\section*{Rotated-cell mismatch of perovskites on Si(001)}

\subsection*{Statement}

A perovskite ABO$_3$ lies with its (001) plane on the (001) face of silicon. Its pseudocubic lattice constant $a$ is the cube root of its unstrained volume per formula unit, and $a_{\mathrm{Si}}$ is the cubic lattice constant of silicon at the same temperature. Strain is the change of a length divided by its value in the unstrained film, and it is positive in tension. The premises are:

\begin{enumerate}
\item The unstrained film is described by a cubic cell of edge $a$.
\item The substrate is rigid and keeps the site positions of the diamond structure.
\item The interface is coherent: the two in-plane edges of the film cell coincide with the two shortest perpendicular vectors of the surface mesh.
\end{enumerate}

Then the film cell is rotated by $\pi/4$ about the surface normal, with film [100] along Si [110], and its in-plane strain is the same in every direction:
\begin{equation}
e=\frac{b}{a}-1=\frac{a_{\mathrm{Si}}}{\sqrt2\,a}-1,
\qquad b=\frac{a_{\mathrm{Si}}}{\sqrt2}.
\label{eq:main}
\end{equation}
The film is compressed for $a>b$, stretched for $a<b$ and unstrained for $a=b$.

A model of four sites shows this result. Let the sites form a square with edge springs of stiffness $k>0$ and rest length $a$, and tie each site to one corner of a surface mesh cell by a spring of stiffness $K>0$ and zero rest length. The square of least energy is rotated by $\pi/4$ and has the strain
\begin{equation}
\varepsilon=\frac{K}{K+2k}\,e .
\label{eq:model}
\end{equation}
Its angle and the sign of its strain agree with the general statement for every $K$. When the sites are held in registry, $K\to\infty$, its strain equals $e$. At finite $K$ the strain $e$ is recovered at the centre of a patch of such cells as the patch grows.

\subsection*{Proof of the general statement}

Take $x$ and $y$ along Si [100] and [010]. The diamond structure consists of the sites $(a_{\mathrm{Si}}/2)(n_1,n_2,n_3)$, with integers of even sum, and of their copies shifted by $(a_{\mathrm{Si}}/4)(1,1,1)$. Every (001) atomic plane is therefore a translate of the plane $n_3=0$, in which $n_1+n_2$ is even. This plane is a square mesh with the primitive vectors
\begin{equation}
\mathbf b_1=\frac{a_{\mathrm{Si}}}{2}(1,1),\qquad
\mathbf b_2=\frac{a_{\mathrm{Si}}}{2}(-1,1).
\end{equation}
They are perpendicular, have the length $b$, and are turned by $\pi/4$ from the cubic axes.

Before rotation and straining, the film cell has the edges $a(1,0)$ and $a(0,1)$. By premise 3 the in-plane deformation matrix $\mathsf F$ carries them into $\mathbf b_1$ and $\mathbf b_2$, so
\begin{equation}
\mathsf F=\frac{a_{\mathrm{Si}}}{2a}
\begin{pmatrix}1&-1\\ 1&1\end{pmatrix}
=\frac{b}{a}
\begin{pmatrix}\cos(\pi/4)&-\sin(\pi/4)\\ \sin(\pi/4)&\cos(\pi/4)\end{pmatrix}.
\label{eq:F}
\end{equation}
The rotation preserves lengths, and $\mathsf F^{\mathsf T}\mathsf F$ is $(b/a)^2$ times the unit matrix. Every in-plane length is thus multiplied by $b/a$, and no angle within the film plane changes. This proves Eq.~\eqref{eq:main}. Since $e=(b-a)/a$, the strain has the sign of $b-a$.

An unrotated film cell can instead be matched to the mesh vectors $\mathbf b_1-\mathbf b_2$ and $\mathbf b_1+\mathbf b_2$, which lie along the cubic axes and have the length $a_{\mathrm{Si}}$. Its strain is
\begin{equation}
e_0=\frac{a_{\mathrm{Si}}}{a}-1 .
\label{eq:unrot}
\end{equation}
The rotated matching has the smaller strain magnitude when $a$ is closer to $b$ than to $a_{\mathrm{Si}}$, that is, for $a<(b+a_{\mathrm{Si}})/2$.

\subsection*{Solution of the four-site model}

A site off a fourfold axis has three symmetry partners, so four sites are the fewest that carry a cell edge and keep the fourfold symmetry of the mesh. They stand for the B cations at the corners of one in-plane cell. Restrict them to a square in the surface plane, concentric with one mesh cell. Two variables remain: the edge length $L>0$ and the angle $\theta$ between an edge and Si [100]. With the origin at the common centre, the sites are
\begin{equation}
\mathbf r_n(L,\theta)=\frac{L}{\sqrt2}\,(\cos\phi_n,\ \sin\phi_n),
\qquad \phi_n=\theta+\frac{\pi}{4}+\frac{n\pi}{2},
\end{equation}
with $n=0,1,2,3$ and $\mathbf r_4=\mathbf r_0$. Their partners on the substrate are $\mathbf s_n=\mathbf r_n(b,\pi/4)$. The energy is
\begin{equation}
E=\frac{k}{2}\sum_{n=0}^{3}\bigl(|\mathbf r_{n+1}-\mathbf r_n|-a\bigr)^2
+\frac{K}{2}\sum_{n=0}^{3}|\mathbf r_n-\mathbf s_n|^2 .
\end{equation}
Each edge has the length $L$, and the law of cosines gives
\begin{equation}
|\mathbf r_n-\mathbf s_n|^2=\tfrac{1}{2}\bigl[L^2+b^2-2Lb\cos(\theta-\pi/4)\bigr].
\end{equation}
With $1-\cos\psi=2\sin^2(\psi/2)$ the energy becomes
\begin{equation}
E=2k(L-a)^2+K(L-b)^2+4KLb\,\sin^2\frac{\theta-\pi/4}{2}.
\label{eq:energy}
\end{equation}
The last term is non-negative and vanishes at $\theta=\pi/4$, whatever the value of $L$. The chosen pairing of sites therefore fixes the rotation at $\pi/4$, independently of $a$, $k$ and $K$.

The remaining terms form an upward parabola in $L$. Its minimum satisfies $K(b-L)=2k(L-a)$, which gives
\begin{equation}
L_*=\frac{2ka+Kb}{2k+K},\qquad
E_*=\frac{2kK}{2k+K}\,a^2e^2 .
\label{eq:min}
\end{equation}
The strain $\varepsilon=L_*/a-1$ is that of Eq.~\eqref{eq:model}. Each edge spring carries the tension
\begin{equation}
T=k(L_*-a)=ka\,\varepsilon ,
\label{eq:tension}
\end{equation}
which is negative for $a>b$: the edges then push outward against the substrate springs. In the registry limit $K\to\infty$,
\begin{equation}
L_*\to b,\qquad \varepsilon\to e,\qquad T\to k(b-a),\qquad E_*\to 2ka^2e^2 .
\label{eq:registry}
\end{equation}
The square then has the deformation of Eq.~\eqref{eq:F}. The film stiffness $k$ sets its force and energy and drops out of its strain.

\subsection*{From one cell to the extended film}

Extend the model to $N\times N$ sites with the same springs, keeping the rows straight and parallel to $\mathbf b_1$ and $\mathbf b_2$. Let site $(j,l)$ be displaced from its substrate partner by $u_j$ along $\mathbf b_1$ and by $u_l$ along $\mathbf b_2$. The energy is the sum over $N$ identical chains along each of the two directions, and one chain has the energy
\begin{equation}
E_{\mathrm{ch}}=\frac{ka^2}{2}\sum_{j=1}^{N-1}\varepsilon_j^2+\frac K2\sum_{j=1}^{N}u_j^2,
\qquad \varepsilon_j=e+\frac{u_{j+1}-u_j}{a},
\end{equation}
where $\varepsilon_j$ is the strain of the bond from site $j$ to site $j+1$. This energy is a strictly convex quadratic function of the $u_j$, so its stationary point is its minimum. Force balance reads $ka(\varepsilon_j-\varepsilon_{j-1})=Ku_j$, with $\varepsilon_0=\varepsilon_N=0$ at the free ends. Subtracting the equations of neighbouring sites gives
\begin{equation}
\varepsilon_{j+1}-2\varepsilon_j+\varepsilon_{j-1}=\frac Kk\,(\varepsilon_j-e).
\end{equation}
The constant $e$ is a particular solution, and the homogeneous solutions are $\exp(\pm\kappa j)$ with $\kappa>0$ as defined below. The end conditions select
\begin{equation}
\varepsilon_j=e\left[1-\frac{\cosh\kappa(j-N/2)}{\cosh(\kappa N/2)}\right],
\qquad \cosh\kappa=1+\frac{K}{2k}.
\label{eq:patch}
\end{equation}
For $1\le j\le N-1$ the bracket lies between 0 and 1, so every bond has the sign of $e$. For $N=2$ the single bond has $\varepsilon_1=e(1-1/\cosh\kappa)$, which is Eq.~\eqref{eq:model}. For even $N$ the central bond has
\begin{equation}
\frac{\varepsilon_{N/2}}{e}=1-\frac{1}{\cosh(\kappa N/2)},
\label{eq:centre}
\end{equation}
and this ratio tends to 1 as $N\to\infty$. The factor $K/(K+2k)$ of the single cell is thus a relaxation at its free edges, and the interior of a large patch obeys Eq.~\eqref{eq:main} for any $K>0$.

How large must a patch be for its centre to take the coherent strain? The figure shows Eq.~\eqref{eq:centre}, drawn as a smooth curve through the even values of $N$, for the assumed stiffness ratios $K/k=1.5$, $0.15$ and $0.015$. Each curve starts from the four-site value $K/(K+2k)$ at $N=2$ and approaches 1 once $\kappa N/2\gg1$, so a weaker tie to the substrate needs a larger patch but leads to the same strain $e$.

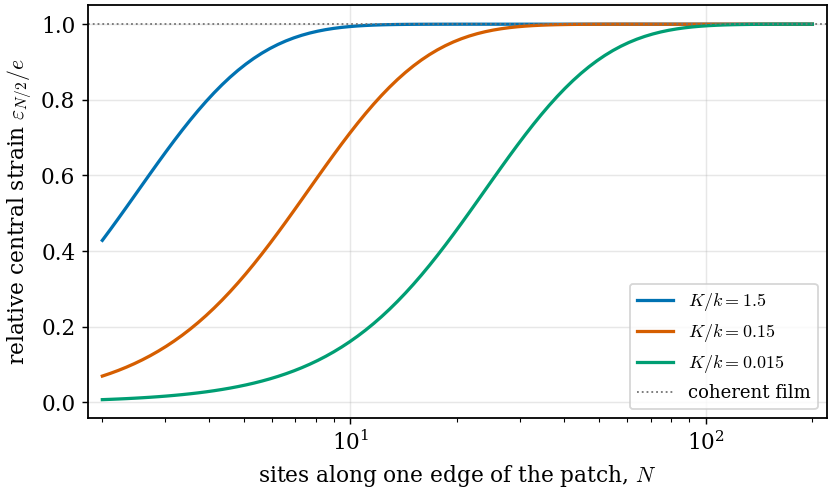

\subsection*{Numbers for a model of SrHfO$_3$ on Si(001)}

Assume the lattice constants $a_{\mathrm{Si}}=5.4$~\AA{} and $a=4.1$~\AA{} and the stiffnesses $k=40$~N/m and $K=60$~N/m. All values below belong to this model.

The mesh spacing is $b=3.818$~\AA{}. It is smaller than $a$, and Eq.~\eqref{eq:main} gives the compressive strain $e=-6.87\,\%$. The unrotated matching of Eq.~\eqref{eq:unrot} would require $e_0=31.7\,\%$. The rotated matching has the smaller strain magnitude for all $a$ below $4.61$~\AA{}.

The four-site square settles at $L_*=3.979$~\AA{}, with $\varepsilon=-2.94\,\%$, $T=-0.483$~nN and $E_*=0.170$~eV. In registry its strain is $e$, its edge tension is $-1.13$~nN and its energy is $0.396$~eV. The table shows the change of sign at $a=b$, using further assumed values of $a$ with the other parameters unchanged.

\begin{center}
\begin{tabular}{cccl}
$a$ (\AA) & $e$ (\%), registry & $\varepsilon$ (\%), finite $K$ & state\\
\hline
$3.700$ & $3.20$ & $1.37$ & tension\\
$3.818$ & $0$ & $0$ & unstrained\\
$3.900$ & $-2.09$ & $-0.90$ & compression\\
$4.100$ & $-6.87$ & $-2.94$ & compression
\end{tabular}
\end{center}

For the patch with $a=4.1$~\AA{}, Eq.~\eqref{eq:patch} gives $\kappa=1.16$. By Eq.~\eqref{eq:centre} the central strain passes from the four-site value to the coherent value as follows.

\begin{center}
\begin{tabular}{ccc}
$N$ & $\varepsilon_{N/2}/e$ & $\varepsilon_{N/2}$ (\%)\\
\hline
$2$ & $0.4286$ & $-2.944$\\
$4$ & $0.8049$ & $-5.529$\\
$8$ & $0.9806$ & $-6.736$\\
$16$ & $0.9998$ & $-6.868$\\
$\infty$ & $1$ & $-6.869$
\end{tabular}
\end{center}